Tunnelling rate of a gold nanoparticle from frequency shift and damping

PROBLEM

A gold nanoparticle sits on an alkanethiol layer that covers a conducting back electrode. Electrons tunnel between particle and electrode through the layer; none tunnel to the tip. A conducting cantilever tip oscillates above the particle at fixed bias. I treat the particle as a model with two charge states, n and n+1 electrons, and use these made-up readings:

- resonance frequency away from the charging peak: f0 = 160 kHz
- frequency shift caused by tunnelling, at the peak: Δf = −1.2 Hz
- quality factor away from the peak: Q_off = 20000
- quality factor at the peak: Q_on = 16000
- temperature: T = 78 K
- spring constant: k = 40 N/m
- oscillation amplitude: a = 0.05 nm
- standard uncertainties, all independent: 0.03 Hz in Δf and 0.5 % in each Q

The smooth capacitive background has been subtracted from Δf, and the other damping is the same at both settings. At the peak the two charge states have equal free energy.

Wanted: (a) the total relaxation rate G and the tunnelling rate in each direction; (b) the uncertainty of G; (c) the coupling between charge and cantilever, and a check that it is weak.

CONVENTIONS

The damping rate γ is defined by z″ + γz′ + ω0²z = (other forces)/m, with ω0 = 2πf0. Both quality factors are Q = ω0/γ, with the same ω0. The shifts are Δω = 2πΔf and Δγ = γ_on − γ_off. Resonance means that the drive force is a quarter period ahead of the displacement z, which I measure from the mean position.

SOLUTION

Step 1: the charge.

Let ε be the free energy of state n+1 minus that of state n, including the electron taken from the electrode and the work of the bias source. Linear coupling means

ε(z) = ε0 − Az.

The extra electron therefore adds a force −dε/dz = +A to the cantilever. Let p be the probability of state n+1. With tunnelling rates Γ_in and Γ_out,

dp/dt = Γ_in(1 − p) − Γ_out p = −G(p − f),

where G = Γ_in + Γ_out and f = Γ_in/G. Thermal equilibrium in the particle and the electrode gives Γ_in/Γ_out = exp(−ε/kBT), hence

f = 1/[1 + exp(ε/kBT)].

I linearise about z = 0, where p = f(ε0). A change of G with energy would enter multiplied by p − f, which is zero there. To first order, then, G is simply its value at ε0, even if it depends on energy. With df/dε = −f(1 − f)/kBT, the deviation δp obeys

dδp/dt = −G(δp − χAz), χ = f(1 − f)/kBT.

Step 2: the delayed force.

For z = a cos ωt the steady solution is

δp = χAa [G² cos ωt + Gω sin ωt]/(G² + ω²).

Since z′ = −aω sin ωt, the force Aδp splits into a part along z and a part against z′:

Aδp = A²χ G²/(G² + ω²) · z − A²χ G/(G² + ω²) · z′.

The first part softens the spring. The second adds damping.

Step 3: the two shifts.

At resonance the drive has no component along z, so

ω² = ω0² − (A²χ/m) G²/(G² + ω²).

To first order in the shift I set ω = ω0 on the right and obtain

Δω = −(A²χ/2mω0) G²/(G² + ω0²),
Δγ = (A²χ/m) G/(G² + ω0²).

Dividing the first by the second gives Δω/Δγ = −G/(2ω0), or

G = −2ω0 Δω/Δγ.

The coupling A, the mass m and the thermal factor χ have cancelled. Temperature can still affect the value of G, but I don't need it to extract G from the two shifts.

Step 4: numbers for (a).

ω0 = 2π × 160 kHz = 1.005 × 10⁶ s⁻¹
Δω = 2π × (−1.2 Hz) = −7.54 s⁻¹
γ_off = ω0/Q_off = 50.27 s⁻¹
γ_on = ω0/Q_on = 62.83 s⁻¹
Δγ = 12.57 s⁻¹

G = −2 × (1.005 × 10⁶ s⁻¹) × (−7.54 s⁻¹)/(12.57 s⁻¹) = 1.21 × 10⁶ s⁻¹.

At equal free energies f = 1/2, so Γ_in = Γ_out = G/2 = 6.03 × 10⁵ s⁻¹. The mean dwell time in either charge state is 2/G = 1.66 × 10⁻⁶ s.

Step 5: uncertainty for (b).

Inserting Δγ = ω0D, with D = 1/Q_on − 1/Q_off, removes ω0:

G = −4πΔf/D.

Here D = 1.25 × 10⁻⁵. With relative uncertainty u_Q in each quality factor, first-order propagation gives

u(D) = u_Q √(1/Q_on² + 1/Q_off²) = 4.00 × 10⁻⁷.

The relative contributions to u(G)/G are

from Δf: 2.50 %
from D: 3.20 %

Their root sum of squares is 4.06 %, so u(G) = 4.9 × 10⁴ s⁻¹. The damping difference contributes more than the frequency shift: subtracting two nearby values of 1/Q magnifies their relative uncertainty.

Step 6: coupling for (c).

At f = 1/2, χ = 1/(4kBT). With k = mω0², the expression for Δω becomes

A² = −8kBT k (Δω/ω0)(1 + ω0²/G²).

The factors are

kBT = 6.72 meV
Δω/ω0 = −7.50 × 10⁻⁶
ω0/G = 0.833

and therefore |A| = 13.1 meV/nm. The sign of A stays open, because both shifts contain A².

The oscillation moves ε by at most

|A|a = (13.1 meV/nm) × (0.05 nm) = 0.653 meV.

Divided by kBT this is 0.0972, below one tenth. This ratio is the expansion parameter of Step 1, so the data are consistent with weak coupling.

Step 3 gives both shifts as functions of G, plotted here at equal free energies with |A| = 13.1 meV/nm, T = 78 K, k = 40 N/m and f0 = 160 kHz held fixed. The damping shift Δγ passes through a maximum at G = ω0, while −Δω rises steadily with G and levels off. The vertical line marks the G found from the readings, slightly above the damping maximum.

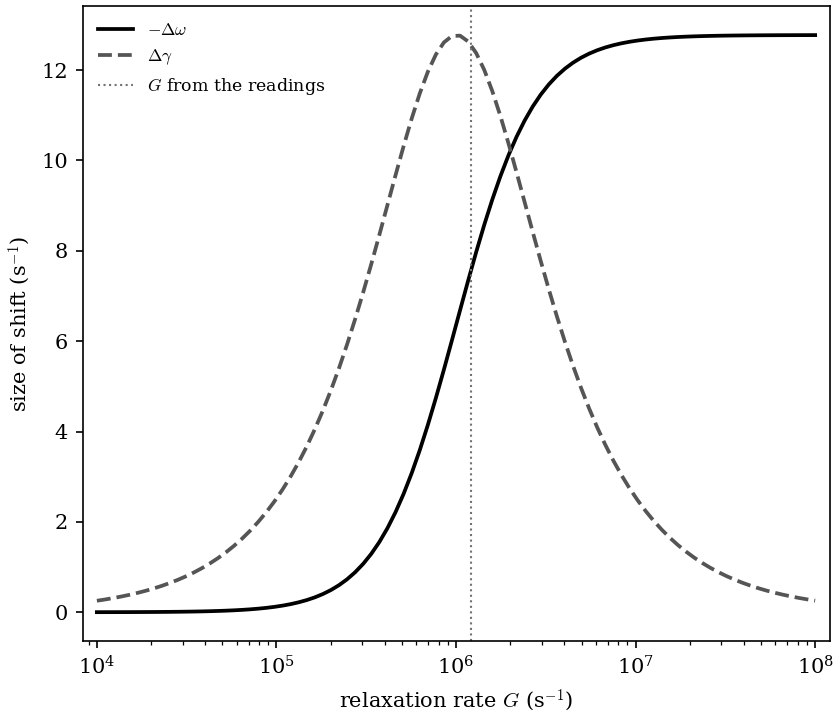

Step 7: check with the coupled equations.

Step 3 kept the first order in the shifts. To test this, I let z and δp vary as exp(λt) without a drive. The linear equations of Steps 1 and 2 then give

(λ + G)(λ² + γ_off λ + ω0²) = G A²χ/m.

One root, λ1, is real and describes charge relaxation. The other two satisfy λ² + γ′λ + ω′² = 0. Comparing coefficients,

γ′ − γ_off = G + λ1,
ω′² = G(ω0² − A²χ/m)/(−λ1).

Solving the cubic numerically with the values above gives

−2ω0(ω′ − ω0)/(γ′ − γ_off) = 1.206 × 10⁶ s⁻¹,

against G = 1.206 × 10⁶ s⁻¹ put in. They agree within one part in a thousand.

RESULT

G = −2ω0Δω/Δγ = 1.21 × 10⁶ s⁻¹, with a relative standard uncertainty of 4.1 %. At the charging peak, half of this is the tunnelling rate in each direction. The premises are two charge states, thermal equilibrium in particle and electrode, and a weak linear coupling to a lightly damped cantilever.